# Three ways to average a broken level

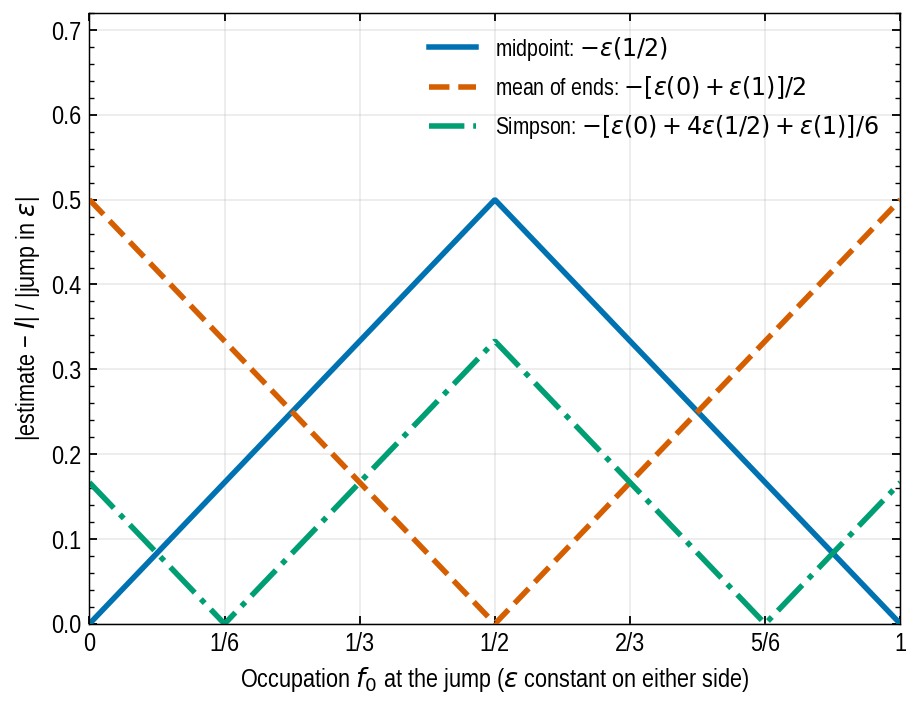

How much energy does it take to remove an electron? On a computer, you can drain its orbital gradually, from occupation $f=1$ to $f=0$, and follow the orbital's energy level $\varepsilon(f)$. As long as the total energy changes without a jump, the removal energy $I$ is minus the average of $\varepsilon$ along the way.

Suppose two solutions have the same total energy at occupation $f_0$, and the calculation switches from one to the other there. The total energy stays continuous, but its slope, which is the level $\varepsilon$, jumps. In this idealized model the level is flat on either side. The average then depends only on the two heights and on how much of the path each one fills.

## Each rule guesses a share

Call the shorter stretch's share of the path $s$. The midpoint rule (blue) never samples that stretch, so it assumes $s=0$. The mean of the ends (orange) assumes $s=1/2$. Simpson's rule (teal) gives the lone end reading a weight of $1/6$. Each line touches zero where its guess is true, and elsewhere its height is simply the gap between guessed and true share.

Now trace the lowest line from the left edge to the centre. It changes colour twice, each time halfway between two neighbouring guesses. The second change falls on a labelled tick. From there to its mirror image, a third of the axis, two readings beat Simpson's three.

## Which one to choose

If the jump lies very close to an end, one midpoint reading is best. If it lies near the middle, take the two ends. Simpson wins in between, on two stretches that together make up exactly half the axis.

If you don't know where the jump is, compare the highest points of the three lines. For a jump of 3 eV, Simpson's peak means an error of 1 eV, while the worst case for either rival is 1.5 eV. Its strength here is a compromise guess, not the precision it offers on smooth curves.